# Ninety defects, sixty dies: office hours

**Lecturer:** A wafer carries $N=$ 60 equal reticle-sized processor dies and $n=$ 90 killer defects. Each defect lands independently and uniformly on one of the dies and kills it. Yield is the fraction of dies without a defect. Put your attempt on the board, under the heading "wrong".

**Student (wrong attempt):**

1. Each defect kills one die.
2. So $n$ defects kill $n$ dies.
3. So the yield is $Y_\text{wrong}=1-n/N=$ −0.500.

**Lecturer:** There is the symptom: a negative fraction of good dies.

**Student:** Then I clip it to zero. There are more defects than dies, so every die is dead.

**Lecturer:** All $n$ defects may land on the same die. That placement has nonzero probability and leaves $N-1$ good dies, so the expected yield is above zero.

**Student:** But the mean number of defects per die really is $n/N$. Why isn't that the chance of being hit?

**Lecturer:** Because a mean count weights a die with three defects three times, while that die is lost once. Line 2 is the faulty one: it gives every defect a fresh die. Start from one chosen die instead. What is the chance that a given defect misses it?

**Student:** $1-1/N$. The defects are independent, so all of them miss it with probability $(1-1/N)^n$. But the dies aren't independent of each other: the total number of defects is fixed.

**Lecturer:** You multiplied over defects, which are independent. Averaging over dies needs linearity of expectation, which holds for dependent dies too. Hence

$$Y=\left(1-\frac1N\right)^n .$$

**Student:** That gives 0.220. Where does the Poisson formula come from?

**Lecturer:** Let each die have area $A$, and let $D=n/(NA)$ be the defect density, so $AD=n/N$. Hold $\lambda=n/N$ fixed and let $N\to\infty$:

$$\ln Y=\lambda N\ln\left(1-\frac1N\right)=-\lambda-\frac{\lambda}{2N}+O(N^{-2}),$$

so $Y\to e^{-\lambda}=e^{-AD}$.

**Student:** We have 60 dies, not infinitely many. What does the exponential cost us?

**Lecturer:** Divide it by the finite-$N$ result:

$$\frac{e^{-n/N}}{Y}-1=\frac{\lambda}{2N}+O(N^{-2})=\frac{n}{2N^2}+O(N^{-2}).$$

The sign is positive, so the exponential is too high. Here are the numbers:

| Quantity | Value |
|---|---|
| $Y=(1-1/N)^n$ | 0.2203 |
| $e^{-n/N}$ | 0.2231 |
| Relative error of the exponential | 1.27 % |
| Leading term $n/(2N^2)$ | 1.25 % |

**Student:** And my error?

**Lecturer:** Your yield is too low by 0.720 as a fraction of all dies, or 43.2 dies per wafer. That number has a meaning. The expected number of dead dies is $N(1-Y)=$ 46.8, so the expected number of defects beyond the first on their die is

$$n-N(1-Y)=N\,(Y-Y_\text{wrong}).$$

**Student:** So my error counts the defects that hit dies already dead.

**Lecturer:** Yes. Line 2 charged each of them with another die.

The plot below shows both yields against the number of defects $n$, with $N=$ 60 dies held fixed. They nearly agree while defects are few, but your straight line crosses zero at $n=N$, while the correct yield levels off and stays positive. The vertical gap between the curves, times $N$, is the expected number of defects that hit dies already dead; at $n=$ 90 the gap is 0.720.

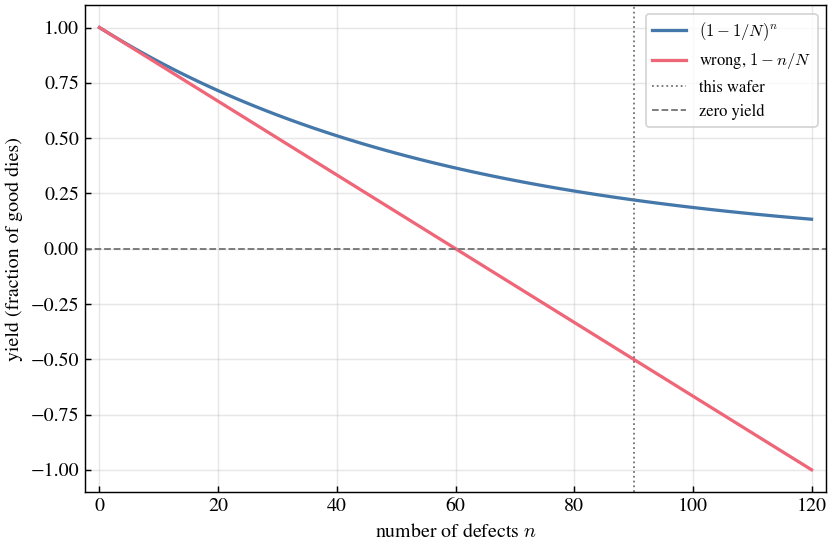

